QUESTION

I am laying out a taper that hands light from an indium phosphide amplifier guide down to a silicon waveguide. Along it the mismatch of the two guides runs linearly through phase matching while the coupling stays constant. How much power stays behind in the indium phosphide, and how does the length I need depend on the extinction I ask for?

ANSWER

For a sweep from far on one side of phase matching to far on the other, the fraction left behind is exp(−πκ²/|α|). The length that follows from it grows with the logarithm of the extinction. A taper that stops at a finite mismatch has a second contribution from its ends, and more length does not remove that one. The six problems below derive both statements and then put numbers to your taper.

Conventions. Fields vary as exp(iωt − iβz). The amplitudes a (input guide) and b (output guide) are normalised so that |a|² and |b|² are powers, and their common mean phase is removed. The half-mismatch is δ = (β₁ − β₂)/2 = αz, and κ > 0 is constant. There is no gain, loss or reflection in the taper, and the two modes are power-orthogonal. Then

i da/dz = αz a + κ b
i db/dz = κ a − αz b.

PROBLEM 1. Reduce the two equations to one equation without units.

Solution. Take α > 0 first. Put s = √α z and μ = κ²/(4α), so that κ/√α = 2√μ. The first equation becomes

i da/ds = s a + 2√μ b.

Split off the phase that guide 1 collects without coupling: a = exp(−is²/2) f(s). Then i da/ds = exp(−is²/2)(i f′ + s f), and the terms in s f cancel. This leaves

b = i exp(−is²/2) f′/(2√μ).

Insert this in the second equation, i db/ds = 2√μ a − s b:

−(f″ − is f′)/(2√μ) = 2√μ f − is f′/(2√μ).

Multiplying by −2√μ and collecting terms gives

f″ − 2is f′ + 4μ f = 0.   (1)

Guide 2 is empty wherever f′ = 0, and |a|² = |f|².

For α < 0, take the complex conjugate of both coupled equations. The pair (a*, −b*) then obeys them with |α| in place of α. The powers are the same, so each power below holds for either sign once α is read as |α|.

PROBLEM 2. The taper runs from s = −S to s = S, with unit power in guide 1 at the start. Find the power R left in guide 1 at the end.

Solution. Let M(p, q, x) = Σ (p)ₙ xⁿ/((q)ₙ n!) be Kummer's function, with (p)ₙ = p(p+1)…(p+n−1). It solves x M″ + (q − x) M′ − p M = 0. With x = is², equation (1) takes this form for p = iμ and q = ½. An even and an odd solution are

g(s) = M(iμ, ½, is²)
h(s) = s M(½ + iμ, 3/2, is²),

and their derivatives are

g′(s) = −4μ s M(1 + iμ, 3/2, is²)
h′(s) = M(½ + iμ, ½, is²).

The Wronskian W = g h′ − g′ h obeys W′ = 2is W by (1), and W(0) = 1. Hence W = exp(is²).

Guide 2 is empty at the start, so f′(−S) = 0. Since g′ is odd and h′ is even, this is met by

f(s) = h′(S) g(s) + g′(S) h(s).

At the start f(−S) = g(S)h′(S) − g′(S)h(S) = exp(iS²), which has modulus 1 as required. At the end the sign of the odd solution is reversed, so

R = |g(S) h′(S) + g′(S) h(S)|².   (2)

This holds for a symmetric taper of any finite length under the stated premises.

PROBLEM 3. Let the sweep extend from far below to far above phase matching. Find the residual.

Solution. For y → +∞ Kummer's function behaves as

M(p, q, iy) ≈ [Γ(q)/Γ(q−p)] exp(iπp/2) y^(−p) + [Γ(q)/Γ(p)] exp(iy) (iy)^(p−q),

with relative corrections of order 1/y in each term. Set y = S² and keep the terms that do not vanish:

g → √π exp(−πμ/2) S^(−2iμ) / Γ(½ − iμ)
h′ → √π exp(−πμ/2) S^(2iμ) exp(iS²) / Γ(½ + iμ)
h → (√π/2) exp(iπ/4 − πμ/2) S^(−2iμ) / Γ(1 − iμ)
g′ → 2i√π exp(−iπ/4 − πμ/2) S^(2iμ) exp(iS²) / Γ(iμ).

The reflection formula gives Γ(½+iμ)Γ(½−iμ) = π/cosh πμ and Γ(iμ)Γ(1−iμ) = π/(i sinh πμ). Therefore

g h′ → exp(iS²) exp(−πμ) cosh πμ
g′ h → −exp(iS²) exp(−πμ) sinh πμ.

Their difference has modulus 1, in agreement with the Wronskian. Their sum has modulus exp(−2πμ). Squaring it and using 4μ = κ²/|α| gives the Landau–Zener residual

P = exp(−πκ²/|α|).   (3)

A check for weak coupling: to first order in κ, the amplitude transferred to guide 2 has modulus κ|∫ exp(−iαz²) dz| = κ√(π/|α|), with the integral taken over all z. The transferred power is πκ²/|α|, which is the first term of 1 − P.

The factor in the exponent belongs to the half-mismatch. If the slope of the full mismatch, γ = d(β₁ − β₂)/dz = 2α, is used instead, the same residual reads exp(−2πκ²/|γ|).

PROBLEM 4. Which length does a wanted extinction X = 1/P require?

Solution. Let the window −Δ ≤ δ ≤ Δ be crossed in the length L. Then |α| = 2Δ/L, and (3) becomes

P = exp(−πκ²L/(2Δ)),

so that

L = [2Δ/(πκ²)] ln X.   (4)

At fixed Δ and κ, each further factor of ten in X adds the same length, 2Δ ln 10/(πκ²). Formula (4) takes the slope from the infinite sweep and counts the part of it inside the window. What happens when the guides begin and end at the edges of the window is the next problem.

PROBLEM 5. The taper begins at one edge of the window and ends at the other. What remains in guide 1 when L is made very long at fixed Δ and κ?

Solution. Let α > 0 and Q(δ) = √(δ² + κ²). The local supermodes have the propagation terms ±Q and the real vectors

v₊ = (cos θ, sin θ), v₋ = (−sin θ, cos θ), with cos 2θ = δ/Q and sin 2θ = κ/Q.

Their separation 2Q is at least 2κ, so the adiabatic theorem applies for L → ∞. Each supermode keeps its power and gains the phase ∓Φ, where

Φ = ∫ Q dz = (L/2Δ) [Δ√(Δ² + κ²) + κ² asinh(Δ/κ)].

If θ is the angle at the end of the taper, the angle at its start is π/2 − θ. Light in guide 1 therefore enters v₊ with amplitude sin θ and returns to guide 1 with the factor cos θ. Along v₋ the product of the two factors is also sin θ cos θ. The final amplitude in guide 1 is

sin θ cos θ (exp(−iΦ) + exp(iΦ)) = sin 2θ cos Φ,

and the residual approaches

R → [κ²/(κ² + Δ²)] cos²Φ.   (5)

Since Φ grows in proportion to L, R keeps returning towards κ²/(κ² + Δ²) however long the taper is. If 1/X lies below this value, there is no length beyond which every taper meets the target.

To bring the peak of (5) down to 1/X, the window has to be widened to Δ = κ√(X − 1). Formula (4) then gives

L = [2√(X − 1)/(πκ)] ln X,   (6)

which grows faster than the logarithm because the range grows too.

PROBLEM 6. Apply this to the indium phosphide taper on silicon.

Solution. Guide 1 is the indium phosphide guide, and guide 2 is the silicon guide. Gain and loss in the taper section are neglected, as the premises require. The indium phosphide guide is shaped so that β₁ starts above β₂ and ends below it. That makes α negative, and the formulas use |α|.

The model has an assumed coupling κ = 0.05 µm⁻¹ and an assumed edge half-mismatch Δ = 0.5 µm⁻¹. At a vacuum wavelength of 1550 nm, the difference of the effective indices, n₁ − n₂ = λ₀δ/π, then runs from +0.247 to −0.247. The results belong to this model and are not measured properties of a device.

Formula (4) gives the lengths, and formula (2), with S² = ΔL/2 and μ = κ²L/(8Δ), gives what a taper cut off at ±Δ leaves in the indium phosphide:

Extinction X = 10: target 1/X = 0.100, L = 293 µm, R = 0.150
Extinction X = 100: target 1/X = 0.0100, L = 586 µm, R = 0.0225
Extinction X = 1000: target 1/X = 0.00100, L = 880 µm, R = 0.00188

Each step in this list adds 293 µm. The peak of the end contribution (5) is 0.00990, which is above the target of the last line.

The consequence shows when that last taper is lengthened slightly, to the next length at which Φ is a multiple of π. This is L = 886 µm. Formula (2) then gives R = 0.00470, which misses the target of 0.00100 although the taper is longer than (4) asks for.

Widening the window until the peak of (5) equals 0.00100 takes Δ = 1.58 µm⁻¹, and (6) gives L = 2780 µm.

The length (4) for a fixed window of Δ = 0.5 µm⁻¹ is compared here with the length (6) for a window matched to each X, both at κ = 0.05 µm⁻¹. Against the logarithmic axis of X the first is a straight line, while the second curves upwards and crosses it at X = 101. To the right of the crossing the end peak of the fixed window lies above the target 1/X, and bringing it down to the target costs the extra length between the curves.

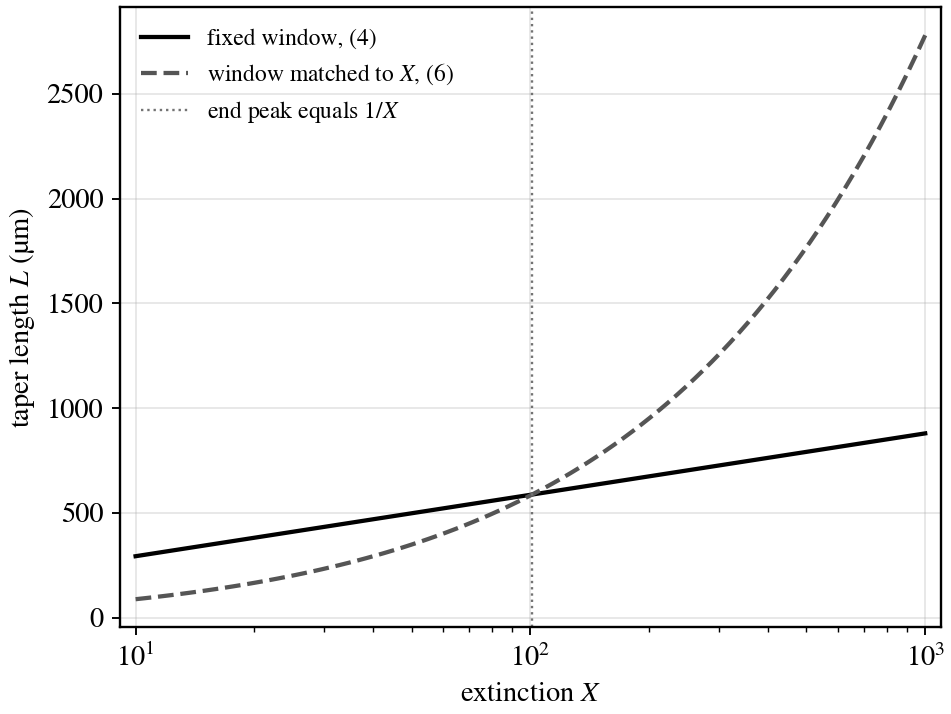

So for your layout, use (4) to set the slope through phase matching, and compare κ²/(κ² + Δ²) with the target before adding length. If that peak is above the target, widen the mismatch range, and evaluate (2) for the taper you finally choose, because the amplitudes of the two contributions add.